# Darwin–Hamilton solution for a mosaic plate

## Statement

A mosaic plate is a slab of thickness $t$ made of small perfect crystal blocks whose orientations are spread about a mean. A collimated beam of wavelength $\lambda$ meets the mean lattice planes, of spacing $d$, at the glancing angle $\theta+\Delta$. Here $\theta$ is the Bragg angle, defined by $\lambda=2d\sin\theta$, and $\Delta$ is the rocking angle. Angles in formulas are in radians.

The incident and diffracted beams exchange power with the probability per unit path length

$$\sigma=Q\,W(\Delta),\qquad Q=\frac{\lambda^3|F|^2}{V^2\sin2\theta}.\tag{1}$$

$W$ is the distribution of block tilts, normalised to unit area. $F$ is the structure factor of the reflection, with the dimension of a length, and $V$ is the volume of the unit cell. All other losses are described by a linear attenuation coefficient $\mu$. The reflectivity $R$ and the transmittance $D$ are the fractions of the incident power that leave the plate in the diffracted and the incident direction.

**Symmetric Laue case.** The mean reflecting planes and the scattering plane are both perpendicular to the faces, and the diffracted beam leaves through the back face. With the path length $T=t/\cos\theta$,

$$R_L=\tfrac12\,e^{-\mu T}\left(1-e^{-2\sigma T}\right).\tag{2}$$

For $\mu>0$ and $\sigma>0$, this reflectivity is greatest at

$$T^*=\frac{1}{2\sigma}\ln\left(1+\frac{2\sigma}{\mu}\right).\tag{3}$$

**Symmetric Bragg case.** The mean reflecting planes are parallel to the faces, and the diffracted beam leaves through the entrance face. With the path length $T=t/\sin\theta$,

$$R_B=\frac{\sigma}{\sigma+\mu+\kappa\coth\kappa T},\qquad \kappa=\sqrt{\mu^2+2\mu\sigma}.\tag{4}$$

This reflectivity rises monotonically with thickness. For a plate without attenuation and for an infinitely thick plate it becomes, respectively,

$$R_B\big|_{\mu=0}=\frac{\sigma T}{1+\sigma T},\qquad R_\infty=\frac{\sigma}{\sigma+\mu+\sqrt{\mu^2+2\mu\sigma}}.\tag{5}$$

## Premises

The results hold under the following premises.

1. **Kinematic blocks.** Each block contains many unit cells but scatters weakly enough for the first Born approximation to be used within it.
2. **Incoherence.** The blocks have random positions, so that intensities scattered by different blocks add. They are small compared with $t$, $1/\sigma$ and $1/\mu$, and the plate is treated as a homogeneous continuum.
3. **Mosaic spread.** $W$ is the same at every depth and is broad compared with the reflection range of one block. The tilts and $\Delta$ are small compared with $\theta$ and $\pi/2-\theta$. They are kept to first order in the Bragg condition and are set to zero in the path lengths.
4. **Two beams.** The incident beam is steady, monochromatic and collimated, and one reflection is excited. The Bragg scattering is elastic. The atoms are at rest and scatter with real amplitudes $b_j$, which for neutrons are the coherent scattering lengths.
5. **Attenuation.** Absorption and all scattering other than this reflection remove power permanently, with the same coefficient $\mu$ for both beams.
6. **Geometry.** The plate has parallel faces and is laterally unbounded. The incident beam has a finite cross-section, and the emerging power is collected over the whole face.

## Proof

### The coupling coefficient

Let $\mathbf k$ and $\mathbf k'$ be the incident and scattered wave vectors, both of length $k=2\pi/\lambda$, and let $\mathbf q=\mathbf k'-\mathbf k$. The reflection belongs to the reciprocal lattice vector $\mathbf G$, of length $G=2\pi/d=2k\sin\theta$. With atoms at positions $\mathbf r_j$ in the cell, its structure factor is

$$F=\sum_j b_j\,e^{-i\mathbf G\cdot\mathbf r_j}.$$

By premise 1, a block of $n$ cells at the lattice points $\mathbf L$ has, for $\mathbf q$ near $\mathbf G$, the differential cross-section

$$|F|^2\,\Big|\sum_{\mathbf L}e^{-i\mathbf q\cdot\mathbf L}\Big|^2 .$$

Integrate the squared lattice sum over one cell of the reciprocal lattice, whose volume is $(2\pi)^3/V$. The cross terms vanish by the orthogonality of the exponentials, and the $n$ diagonal terms give $n(2\pi)^3/V$. For large $n$ this weight is concentrated at $\mathbf q=\mathbf G$, and premise 3 allows the peak to be replaced by a delta function. Dividing by the block volume $nV$ gives the differential cross-section per unit volume,

$$\frac{(2\pi)^3|F|^2}{V^2}\,\delta^3(\mathbf k'-\mathbf k-\mathbf G).$$

In spherical coordinates the delta function is the product of an angular delta function and the radial factor $\delta(k-K)/k^2$, where $K=|\mathbf k+\mathbf G|$. Integration over the directions of $\mathbf k'$ leaves this radial factor.

If the beam meets the planes of the block at the glancing angle $\theta+\varepsilon$, then $\mathbf k\cdot\mathbf G=-kG\sin(\theta+\varepsilon)$, and

$$K^2=k^2+G^2-2kG\sin(\theta+\varepsilon).$$

At $\varepsilon=0$ this gives $K=k$ and $dK/d\varepsilon=-G\cos\theta=-k\sin2\theta$. Hence $\delta(k-K)=\delta(\varepsilon)/(k\sin2\theta)$, and the cross-section per unit volume of the block is

$$\frac{(2\pi)^3|F|^2}{V^2k^3\sin2\theta}\,\delta(\varepsilon)=Q\,\delta(\varepsilon).$$

A small rotation about an axis lying in the scattering plane displaces $\mathbf G$ perpendicularly to that plane, so it leaves $\mathbf k\cdot\mathbf G$ unchanged to first order. The tilt that matters is therefore the angle $\varphi$ about the normal to the scattering plane. Let $W(\varphi)\,d\varphi$ be the volume fraction of blocks with tilts in $d\varphi$, and choose the sign of $\varphi$ so that $\varepsilon=\Delta-\varphi$. By premise 2 the cross-sections add:

$$\sigma=\int Q\,\delta(\Delta-\varphi)\,W(\varphi)\,d\varphi=Q\,W(\Delta).$$

A cross-section per unit volume is a scattering probability per unit path length, so this proves (1).

The diffracted wave has $\mathbf k'=\mathbf k+\mathbf G$. Since $\mathbf k'-\mathbf G=\mathbf k$, it meets the Bragg condition for $-\mathbf G$ in blocks of the same tilt, and these send it back into the incident direction. For real $b_j$ the structure factor of $-\mathbf G$ is the complex conjugate of $F$. The reverse process thus has the same coefficient $\sigma$.

### The transfer equations

Let $I_0$ and $I_1$ be the intensities of the incident and diffracted beams, and $\mathbf s_0$ and $\mathbf s_1$ their unit direction vectors. Per unit volume, beam 0 loses the power $\mu I_0$ by attenuation, gives $\sigma I_0$ to beam 1 and receives $\sigma I_1$ from it. The same holds with the indexes exchanged. With the abbreviation $A=\mu+\sigma$, the steady balance is

$$\mathbf s_0\cdot\nabla I_0=-AI_0+\sigma I_1,\qquad \mathbf s_1\cdot\nabla I_1=-AI_1+\sigma I_0 .$$

Let $z$ be the depth below the entrance face, and integrate both equations over a plane of constant $z$. The lateral derivatives integrate to zero, because the intensities vanish far from the illuminated region.

In both symmetric geometries the two beams have direction cosines of equal magnitude $\gamma$ with the $z$ axis. In the Laue case $s_{0z}=s_{1z}=\gamma=\cos\theta$. In the Bragg case $s_{0z}=-s_{1z}=\gamma=\sin\theta$. The power of beam $i$ that crosses the plane is $P_i=\gamma\int I_i\,dS$, taken as positive in the direction in which that beam travels. Introduce the path coordinate $x=z/\gamma$, which runs from $0$ to $T=t/\gamma$, and denote $d/dx$ by a prime. The result is the pair of Darwin–Hamilton equations,

$$P_0'=-AP_0+\sigma P_1,\qquad \pm P_1'=-AP_1+\sigma P_0,\tag{6}$$

with the upper sign for the Laue case and the lower sign for the Bragg case.

Powers are measured in units of the incident power, so $P_0(0)=1$. No power enters the plate in the diffracted direction. This requires $P_1(0)=0$ in the Laue case and $P_1(T)=0$ in the Bragg case, where the diffracted beam travels from the back face towards the entrance face.

### Solution in the Laue case

With the upper sign, the sum and the difference of the equations (6) decouple:

$$(P_0+P_1)'=-\mu\,(P_0+P_1),\qquad (P_0-P_1)'=-(\mu+2\sigma)(P_0-P_1).$$

Both combinations equal 1 at $x=0$. Therefore $P_0+P_1=e^{-\mu x}$ and $P_0-P_1=e^{-(\mu+2\sigma)x}$, which gives

$$P_0=\tfrac12e^{-\mu x}\left(1+e^{-2\sigma x}\right),\qquad P_1=\tfrac12e^{-\mu x}\left(1-e^{-2\sigma x}\right).$$

The reflectivity is $R_L=P_1(T)$, which is (2). The transmittance is $D_L=P_0(T)$, so $R_L+D_L=e^{-\mu T}$. The difference $P_0-P_1$ stays positive, and so $R_L<1/2$ at every thickness. For $\mu=0$ the reflectivity rises towards $1/2$ as $T\to\infty$.

For $\mu>0$, differentiation at fixed $\sigma$ gives

$$\frac{dR_L}{dT}=\tfrac12e^{-\mu T}\left[(\mu+2\sigma)\,e^{-2\sigma T}-\mu\right].$$

The bracket falls monotonically from $2\sigma$ at $T=0$ towards $-\mu$. It has a single zero, at which $R_L$ is greatest. There $e^{-2\sigma T}=\mu/(\mu+2\sigma)$, which is (3). Substituting into (2) gives the height of the maximum,

$$R_L^*=\frac{\sigma}{\mu+2\sigma}\left(1+\frac{2\sigma}{\mu}\right)^{-\mu/(2\sigma)}.\tag{7}$$

The corresponding plate thickness is $t^*=T^*\cos\theta$.

### Solution in the Bragg case

With the lower sign, the equations (6) read

$$\begin{pmatrix}P_0\\P_1\end{pmatrix}'=M\begin{pmatrix}P_0\\P_1\end{pmatrix},\qquad M=\begin{pmatrix}-A&\sigma\\-\sigma&A\end{pmatrix}.$$

Multiplication shows that $M^2=(A^2-\sigma^2)E=\kappa^2E$, where $E$ is the unit matrix. For $\mu>0$ the even and odd terms of the exponential series therefore sum to

$$e^{Mx}=E\cosh\kappa x+\frac{M}{\kappa}\sinh\kappa x.$$

At the entrance face the vector of powers is $(1,R_B)$, and at the back face it is $(D_B,0)$. The matrix $e^{MT}$ carries the first into the second. The two components of this relation are

$$D_B=\cosh\kappa T-\frac{A-\sigma R_B}{\kappa}\sinh\kappa T,$$

$$0=R_B\cosh\kappa T+\frac{AR_B-\sigma}{\kappa}\sinh\kappa T.$$

Define $N=\kappa\cosh\kappa T+A\sinh\kappa T$, which is positive. The second equation then has the unique solution $R_B=\sigma\sinh(\kappa T)/N$. Inserting it into the first gives

$$\kappa ND_B=\kappa^2\cosh^2\kappa T-(A^2-\sigma^2)\sinh^2\kappa T=\kappa^2 .$$

Hence

$$R_B=\frac{\sigma\sinh\kappa T}{N},\qquad D_B=\frac{\kappa}{N}.\tag{8}$$

Dividing the numerator and denominator of $R_B$ by $\sinh\kappa T$ gives (4).

The powers inside the plate follow by applying $e^{-M(T-x)}$ to the vector $(D_B,0)$:

$$P_0=\frac{\kappa\cosh\kappa(T-x)+A\sinh\kappa(T-x)}{N},\qquad P_1=\frac{\sigma\sinh\kappa(T-x)}{N}.$$

By (6), the net power flowing into the depth obeys $(P_0-P_1)'=-\mu(P_0+P_1)$. Integration across the plate gives the balance

$$1-R_B-D_B=\mu\int_0^T(P_0+P_1)\,dx,\tag{9}$$

whose right side is the fraction lost by attenuation.

The quotient rule applied to (8) gives

$$\frac{dR_B}{dT}=\frac{\sigma\kappa^2\left(\cosh^2\kappa T-\sinh^2\kappa T\right)}{N^2}=\sigma D_B^2 .$$

This is positive for $\sigma>0$, so the reflectivity rises monotonically with thickness.

**No attenuation.** For $\mu=0$ one has $A=\sigma$ and $M^2=0$, so $e^{MT}=E+MT$. The condition at the back face becomes $R_B(1+\sigma T)-\sigma T=0$, which is the first formula of (5). It agrees with the limit of (4), in which $\kappa\coth\kappa T\to1/T$. By (9) the transmittance is $1/(1+\sigma T)$, and the reflectivity tends to 1 as $\sigma T\to\infty$.

**Thick plate.** For $\mu>0$ and $T\to\infty$ one has $\coth\kappa T\to1$, and (4) becomes $R_\infty=\sigma/(A+\kappa)$. This is the second formula of (5), and it completes the proof.

## Consequences

### Approach to the thick-plate limit

In the thick plate the powers reduce to $P_0=e^{-\kappa x}$ and $P_1=R_\infty e^{-\kappa x}$. Both beams decay over the depth $\sin\theta/\kappa$. The condition $R_\infty>1/2$ is equivalent to $\sigma-\mu>\kappa$, and squaring reduces it to $\sigma>4\mu$. Under this condition a thick Bragg plate reflects more than a symmetric Laue plate of any thickness.

From $\sigma^2=(A-\kappa)(A+\kappa)$ it follows that $R_\infty^2=(A-\kappa)/(A+\kappa)$. Writing the hyperbolic functions in (8) as exponentials then gives

$$R_B=R_\infty\,\frac{1-e^{-2\kappa T}}{1-R_\infty^2\,e^{-2\kappa T}}.$$

Setting $R_B=fR_\infty$, with $0<f<1$, and solving for the exponential gives the thickness at which the fraction $f$ of the limit is reached:

$$t_f=\frac{\sin\theta}{2\kappa}\ln\frac{1-fR_\infty^2}{1-f}.\tag{10}$$

### Integrated reflectivity

The integrated reflectivity is the area under the rocking curve, $\rho=\int R\,d\Delta$. To first order in $\sigma$, equations (2) and (4) give

$$R_L\simeq\sigma Te^{-\mu T},\qquad R_B\simeq\frac{\sigma}{\mu\,(1+\coth\mu T)}=\sigma\,\frac{1-e^{-2\mu T}}{2\mu}.$$

Because $W$ has unit area, $\int\sigma\,d\Delta=Q$. The first-order, or kinematic, integrated reflectivities are therefore independent of the shape of $W$:

$$\rho_L^{\rm kin}=QTe^{-\mu T},\qquad \rho_B^{\rm kin}=Q\,\frac{1-e^{-2\mu T}}{2\mu}.\tag{11}$$

The secondary extinction factor is defined as $y=\rho/\rho^{\rm kin}$. It measures the combined effect of the depletion of the incident beam by the reflection and of the rescattering of the diffracted beam.

### Width of the rocking curve

Take a Gaussian mosaic distribution with standard deviation $\eta$ and full width at half maximum $\beta$:

$$W(\Delta)=\frac{e^{-\Delta^2/(2\eta^2)}}{\eta\sqrt{2\pi}},\qquad \beta=2\eta\sqrt{2\ln2}.$$

Then $\sigma=\sigma_0g$, with the peak value $\sigma_0=Q/(\eta\sqrt{2\pi})$ and the profile $g=2^{-4\Delta^2/\beta^2}$. If the reflectivity falls to half its peak value at $g=g_h$, the full width of the rocking curve is $B=\beta\sqrt{\log_2(1/g_h)}$.

Put $p=\sigma_0T$. For the Bragg plate without attenuation, the half-height condition is

$$\frac{pg_h}{1+pg_h}=\frac{p}{2(1+p)},$$

whose solution is $g_h=1/(2+p)$. For the Laue plate the factor $e^{-\mu T}$ cancels, and the condition is $1-e^{-2pg_h}=\tfrac12(1-e^{-2p})$, or $e^{-2pg_h}=\tfrac12(1+e^{-2p})$. The widths are

$$B_B\big|_{\mu=0}=\beta\sqrt{\log_2(2+p)},\qquad B_L=\beta\sqrt{\log_2\frac{2p}{\ln\left[2/(1+e^{-2p})\right]}}.\tag{12}$$

In both cases the reflectivity is an increasing, strictly concave function of $\sigma$ that vanishes at $\sigma=0$. At $g=1/2$ it is thus still above half its peak value. It follows that $g_h<1/2$ and that both widths exceed $\beta$.

## Numerical illustration: a graphite 002 neutron monochromator

Model a pyrolytic graphite monochromator as a mosaic of hexagonal blocks whose cell contains two layers, at heights $0$ and $c/2$, with two atoms in each. The lattice constants are the compiled values $a$ = 2.461 Å (Wikipedia) and $c$ = 6.7076 Å (Lebedeva 2016).

Three parameters of the model are assumed: a coherent scattering length $b$ = 6.6 fm, an attenuation coefficient $\mu$ = 0.2 cm⁻¹, and a Gaussian mosaic width $\beta$ = 0.5°. The results that depend on them are those of the model. The neutron wavelength is 2.4 Å. The plate is 2 mm thick and has its mean $c$ axis normal to the faces, which is the symmetric Bragg geometry.

**Coupling.** For the 002 reflection $d=c/2$ = 3.354 Å, and the Bragg angle is 21.0°. With $G=4\pi/c$, the two layers differ in phase by $2\pi$, so $F=4b$ = 26.4 fm. The cell volume is $V=(\sqrt3/2)\,a^2c$ = 35.2 Å³. Equation (1) gives $Q$ = 0.116 cm⁻¹ and a peak coupling $\sigma_0$ = 12.5 cm⁻¹.

**Peak reflectivity.** The path length is $T$ = 5.59 mm, so $p$ = 7.01. At the peak $\kappa$ = 2.25 cm⁻¹, and (4) gives $R_B$ = 0.815. This lies below both limits in (5), which are 0.875 for the same plate without attenuation and 0.837 for an infinitely thick plate. In the thick plate the beams decay over a depth of 1.59 mm. By (10), the fraction $f$ = 0.95 of $R_\infty$ is reached at a thickness of 1.51 mm.

**Rocking curve.** Equations (8) and (9) divide the incident power as follows.

| $\Delta$ | $\sigma$ (cm⁻¹) | Reflected | Transmitted | Lost by attenuation |
|---|---|---|---|---|
| $0$ | 12.5 | 0.815 | 0.0905 | 0.0944 |
| $\pm\beta/2$ | 6.27 | 0.720 | 0.180 | 0.0997 |
| $\pm\beta$ | 0.784 | 0.276 | 0.619 | 0.105 |
| $\pm3\beta/2$ | 0.0245 | 0.0121 | 0.882 | 0.106 |

Solving the half-height condition numerically with (4) gives a full width of 0.883°, which is 1.77 times the mosaic width. Without attenuation, (12) gives 0.890°. Numerical integration of (4) over $\Delta$ gives $\rho$ = 0.0124 rad, against the kinematic value of 0.0583 rad from (11). The secondary extinction factor is $y$ = 0.212.

**Laue geometry.** Let the same model material be cut with its mean $c$ axis lying in the faces. At $\Delta=0$, equation (3) gives $T^*$ = 1.93 mm, which corresponds to a thickness $t^*$ = 1.80 mm. At this thickness the peak reflectivity is $R_L^*$ = 0.477 by (7), and the rocking curve is 0.840° wide by (12). The peak reflectivity of the Bragg plate is 1.71 times this greatest Laue value.

The thickness $t$ is varied in the plot of the peak reflectivities (2) and (4), at fixed $\sigma_0$ = 12.5 cm⁻¹, $\mu$ = 0.2 cm⁻¹ and $\theta$ = 21.0°. The Bragg reflectivity rises monotonically and levels off at $R_\infty$ = 0.837, whereas without attenuation it continues to climb towards 1. The Laue reflectivity stays below $1/2$, passes through a broad maximum at $t^*$ = 1.80 mm and then falls slowly because of attenuation.

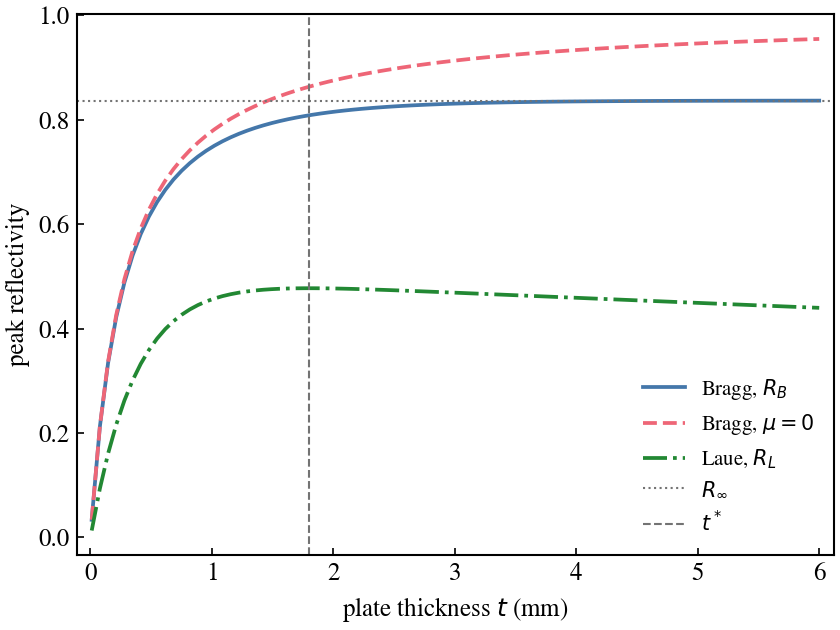

